# Matching a transistor to your photodiode

Dear Clara,

The gate width of the transistor behind your InGaAs diode can be fixed by one condition: the gate capacitance $C_G$ should equal the diode capacitance $C_D$. This minimises the channel noise referred to the photocurrent, provided that the width is varied at fixed transit frequency $\omega_T$. The minimum is

$$S_{\min}=\frac{16k_BT\gamma\,\omega^2C_D}{\omega_T}.$$

Below I derive both statements, work out the cost of a mismatch, and put in the numbers for your 80 fF diode and a model InP high-electron-mobility transistor.

## 1. Premises and conventions

Spectral densities are one-sided, per hertz, at frequencies $f>0$, with $\omega=2\pi f$. Small signals vary as $e^{j\omega t}$. The premises are these.

1. **Diode.** It is a signal current source $i_s$ in parallel with $C_D$. It has no series resistance. Any fixed pad or wiring capacitance from the gate node to ground is counted in $C_D$.
2. **Transistor.** The source is grounded. The gate presents a capacitance $C_G$ to the source, and a gate voltage $v_g$ drives a drain current $g_mv_g$. Gate resistance, gate leakage and gate-drain capacitance are set to zero.
3. **Noise.** The channel adds a drain current $i_n$ with spectral density
$$S_n=4k_BT\gamma g_m,$$
where $T$ is the device temperature and $\gamma$ a dimensionless noise factor. The quantity $S$ to be minimised counts this source alone.
4. **Scaling.** The transistor consists of $n$ identical cells in parallel, all at the same bias voltages and with statistically independent noise. Changing the gate width means changing $n$, which I treat as continuous.

Premise 4 does most of the work. Let one cell have transconductance $g_1$, gate capacitance $c_1$ and noise density $4k_BT\gamma g_1$. Parallel transconductances and capacitances add, so

$$g_m=ng_1,\qquad C_G=nc_1 .$$

The mean squares of independent currents also add. The total noise density is therefore $n\cdot4k_BT\gamma g_1=4k_BT\gamma g_m$, with the same $\gamma$ for every width.

The transit frequency is the angular frequency at which the short-circuit current gain has magnitude one. A gate current $i_g$ produces $v_g=i_g/(j\omega C_G)$, hence a drain current $g_mi_g/(j\omega C_G)$. Setting the magnitude of the gain to one gives

$$\omega_T=\frac{g_m}{C_G}=\frac{g_1}{c_1}.$$

The number of cells has cancelled. Under premise 4, $\omega_T$ is fixed and a wider gate buys transconductance in proportion to the capacitance it adds:

$$g_m=\omega_TC_G. \tag{1}$$

## 2. Referring the channel noise to the photocurrent

The photocurrent enters the gate node, where $C_D$ and $C_G$ are in parallel. Kirchhoff's current law there reads

$$i_s=j\omega(C_D+C_G)\,v_g .$$

The drain current is the sum of the driven part and the channel noise:

$$i_d=g_mv_g+i_n=\frac{g_m}{j\omega(C_D+C_G)}\,i_s+i_n .$$

Now replace the noisy transistor by a noiseless one and ask which current $i_{eq}$, added to $i_s$, would produce the same drain current. Equating the two contributions gives

$$\frac{g_m}{j\omega(C_D+C_G)}\,i_{eq}=i_n
\quad\Longrightarrow\quad
i_{eq}=\frac{j\omega(C_D+C_G)}{g_m}\,i_n .$$

A linear load or later stage with no path back to the gate multiplies both parts of $i_d$ by the same factor. That factor cancels from $i_{eq}$, so the load does not enter the result.

A spectral density is multiplied by the squared magnitude of the transfer function. Thus

$$S=\frac{\omega^2(C_D+C_G)^2}{g_m^2}\,4k_BT\gamma g_m
=\frac{4k_BT\gamma\,\omega^2(C_D+C_G)^2}{g_m}.$$

Inserting (1) leaves $C_G$ as the one design variable:

$$S(C_G)=\frac{4k_BT\gamma\,\omega^2}{\omega_T}\,\frac{(C_D+C_G)^2}{C_G}. \tag{2}$$

The numerator expresses the loss of gate voltage when capacitance is added to the node. The denominator expresses the gain in transconductance.

## 3. The minimum

The identity $(C_D+C_G)^2=4C_DC_G+(C_G-C_D)^2$ follows by expanding both sides. Dividing it by $C_G$ gives

$$\frac{(C_D+C_G)^2}{C_G}=4C_D+\frac{(C_G-C_D)^2}{C_G}.$$

The first term does not depend on the transistor. The second is positive for every positive $C_G\ne C_D$ and vanishes at $C_G=C_D$. This point is therefore the unique global minimum, and (2) becomes

$$S=\frac{16k_BT\gamma\,\omega^2C_D}{\omega_T}\left[1+\frac{(C_G-C_D)^2}{4C_DC_G}\right]. \tag{3}$$

At $C_G=C_D$ the bracket equals one, which proves the value of $S_{\min}$ stated at the start.

The same condition can be read as a balance of relative changes. If $C_G$ grows by a small fraction $\delta$, the factor $(C_D+C_G)^2$ grows by the fraction $2\delta\,C_G/(C_D+C_G)$ to first order, while the denominator grows by $\delta$. The two cancel when $C_G$ is half of the total capacitance, which again means $C_G=C_D$.

Two consequences bear on your diode design.

- **A smaller diode with a new transistor.** $S_{\min}$ is proportional to $C_D$. Halving $C_D$ and matching the transistor again halves the noise density.
- **A smaller diode with the old transistor.** Start from a matched pair and halve $C_D$ while $C_G$ stays. The factor $(C_D+C_G)^2$ falls from $4C_G^2$ to $\tfrac94C_G^2$, so $S$ falls to $9/16$ of its former value. Rematching brings it down to $8/16$.

## 4. The cost of a mismatch

Let $r=C_G/C_D$. Dividing (2) by $S_{\min}$ gives

$$\frac{S}{S_{\min}}=\frac{(1+r)^2}{4r}. \tag{4}$$

Replacing $r$ by $1/r$ leaves this ratio unchanged. A gate that is too wide by some factor therefore costs as much noise as one that is too narrow by the same factor. For a factor of two the ratio is $9/8$, and for a factor of four it is $25/16$.

Suppose you accept an excess $\varepsilon>0$ in spectral density, so that $S\le(1+\varepsilon)S_{\min}$. Multiplying by the positive number $4r$ turns this condition into

$$r^2-(2+4\varepsilon)r+1\le0 .$$

It holds between the two roots

$$r_\pm=1+2\varepsilon\pm2\sqrt{\varepsilon(1+\varepsilon)},\qquad r_+r_-=1. \tag{5}$$

Each cell carries the same bias current, so the total bias current is proportional to $n$ and hence to $C_G$. Choosing $r_-$ in place of $r=1$ multiplies the bias current by $r_-$, and the price is the excess $\varepsilon$ you accepted.

## 5. One width for the whole band

In (2) the frequency appears in a factor separate from $C_G$. The best width is therefore the same at every frequency, and this carries over to the total noise.

Let the stages after the drain include an equaliser, readjusted for each width so that the overall response from photocurrent to output, normalised to one in the passband, is a fixed function $H(f)$. The mean-square noise referred to the photocurrent is

$$\langle i^2\rangle=\int_0^\infty S(f)\,|H(f)|^2\,df
=\frac{16\pi^2k_BT\gamma}{\omega_T}\,\frac{(C_D+C_G)^2}{C_G}\int_0^\infty f^2|H(f)|^2\,df .$$

For every $H$ that makes the last integral finite and nonzero, the dependence on $C_G$ is that of (2), and the minimum lies at $C_G=C_D$.

For a response equal to one from $f=0$ to $f=B$ and zero above, the integral is $B^3/3$. With $(C_D+C_G)^2/C_G=4C_D$ at the match,

$$\langle i^2\rangle_{\min}=\frac{64\pi^2k_BT\gamma\,C_DB^3}{3\,\omega_T}=\frac{B}{3}\,S_{\min}(B). \tag{6}$$

The last form follows on inserting $\omega=2\pi B$ into $S_{\min}$.

## 6. What the fixed transit frequency contributes

The condition $C_G=C_D$ rests on (1). To see how, replace (1) by a power law $g_m=AC_G^{\,p}$ with constants $A>0$ and $0<p<2$, and keep $\gamma$ fixed. Then

$$S=\frac{4k_BT\gamma\,\omega^2}{A}\,\frac{(C_D+C_G)^2}{C_G^{\,p}},$$

and the logarithmic derivative is

$$\frac{d\ln S}{dC_G}=\frac{2}{C_D+C_G}-\frac{p}{C_G}
=\frac{(2-p)C_G-pC_D}{C_G(C_D+C_G)} .$$

It is negative below and positive above

$$C_G=\frac{p}{2-p}\,C_D , \tag{7}$$

which is therefore the minimum. Three cases show the role of the constraint.

- **Fixed transit frequency, $p=1$.** Equation (7) returns $C_G=C_D$.
- **Fixed drain current in a square-law transistor, $p=\tfrac12$.** Take the model $I_D=\tfrac12\beta V_o^2$, with $V_o$ the gate voltage above threshold and $\beta$ proportional to width. Then $g_m=\beta V_o=\sqrt{2\beta I_D}$, which grows as the square root of the width at fixed $I_D$. With $C_G$ proportional to width, (7) gives $C_G=C_D/3$.
- **Fixed transconductance, $p=0$.** Here $S$ is proportional to $(C_D+C_G)^2$ and rises with $C_G$. There is no minimum at a positive $C_G$.

So when you compare transistors of different widths, hold the bias voltages fixed, as premise 4 demands. A comparison at equal total current answers a different question.

## 7. A bias resistor at the gate

If you bias the gate node through a resistor to signal ground, with conductance $G$, the node equation becomes

$$i_s=[G+j\omega(C_D+C_G)]\,v_g .$$

The steps of section 2 then give

$$S=\frac{4k_BT\gamma}{\omega_T}\,\frac{G^2+\omega^2(C_D+C_G)^2}{C_G}.$$

The resistor's own thermal noise adds $4k_BT_RG$ at the input, where $T_R$ is the resistor's temperature. This term does not contain $C_G$ and leaves the best width unchanged.

Define $C_*=\sqrt{C_D^2+G^2/\omega^2}$. Expanding the numerator and completing the square gives

$$\frac{G^2+\omega^2(C_D+C_G)^2}{C_G}
=\omega^2\left[2C_D+2C_*+\frac{(C_G-C_*)^2}{C_G}\right].$$

The channel noise is now smallest at $C_G=C_*$, where

$$S=\frac{8k_BT\gamma\,\omega^2}{\omega_T}\,(C_D+C_*).$$

For $G>0$ the best gate capacitance is larger than $C_D$ and depends on frequency. As $G\to0$ at fixed $\omega$, $C_*\to C_D$ and the earlier result returns.

## 8. Numbers for your diode

Take $C_D=$ 80 fF, $T=$ 300 K and a flat band up to $B=$ 20 GHz, with no bias conductance. For the transistor I use a model with three assumed parameters: a transit frequency $\omega_T/2\pi=$ 150 GHz, a noise factor $\gamma=$ 1, and a gate capacitance of 1 fF per micrometre of width. The results below belong to this model, not to a particular device.

**Size.** Matching requires $C_G=$ 80 fF, which is a gate width of 80 µm. Equation (1) gives $g_m=$ 75.4 mS.

**Noise at the band edge.** The channel noise at the drain is $4k_BT\gamma g_m=$ 1250 pA²/Hz. The factor that refers a drain current to the input is $\omega(C_D+C_G)/g_m$. At the match it equals $2\omega/\omega_T$, here 0.267. Multiplying the drain density by the square of this factor gives

$S_{\min}(B)=$ 88.8 pA²/Hz.

Its square root is 9.43 pA/√Hz.

**Noise in the band.** Equation (6) gives a root-mean-square input current of 770 nA.

**Other widths.** Equation (2) at the band edge gives the following values.

| $C_G/C_D$ | Gate width (µm) | $g_m$ (mS) | $\sqrt{S(B)}$ (pA/√Hz) |
|---|---|---|---|
| 1/4 | 20 | 18.8 | 11.8 |
| 1/2 | 40 | 37.7 | 10.0 |
| 1 | 80 | 75.4 | 9.43 |
| 2 | 160 | 151 | 10.0 |

The second and fourth rows have equal noise, as the symmetry of (4) requires, but the fourth needs four times the bias current.

**Tolerance.** If you accept an excess of 10 % in spectral density, (5) allows any gate capacitance from 42.9 fF to 149 fF. At the lower end the gate is 42.9 µm wide, and the transistor draws 53.7 % of the matched bias current.

The spectral density $S(B)$ of the channel noise, referred to the photocurrent, is plotted against the gate capacitance for $C_D=$ 80 fF, $T=$ 300 K, $B=$ 20 GHz, $\omega_T/2\pi=$ 150 GHz and $\gamma=$ 1. From its minimum at $C_G=C_D$ the curve rises steeply towards narrower gates and more slowly towards wider ones. It crosses the limit of 10 % excess at 42.9 fF and 149 fF, the two ends of the allowed range.

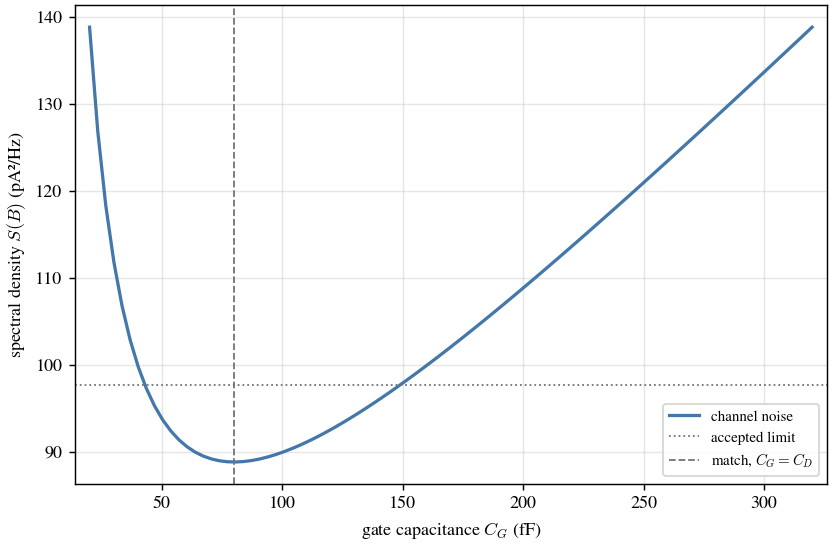

Yours,
Henrik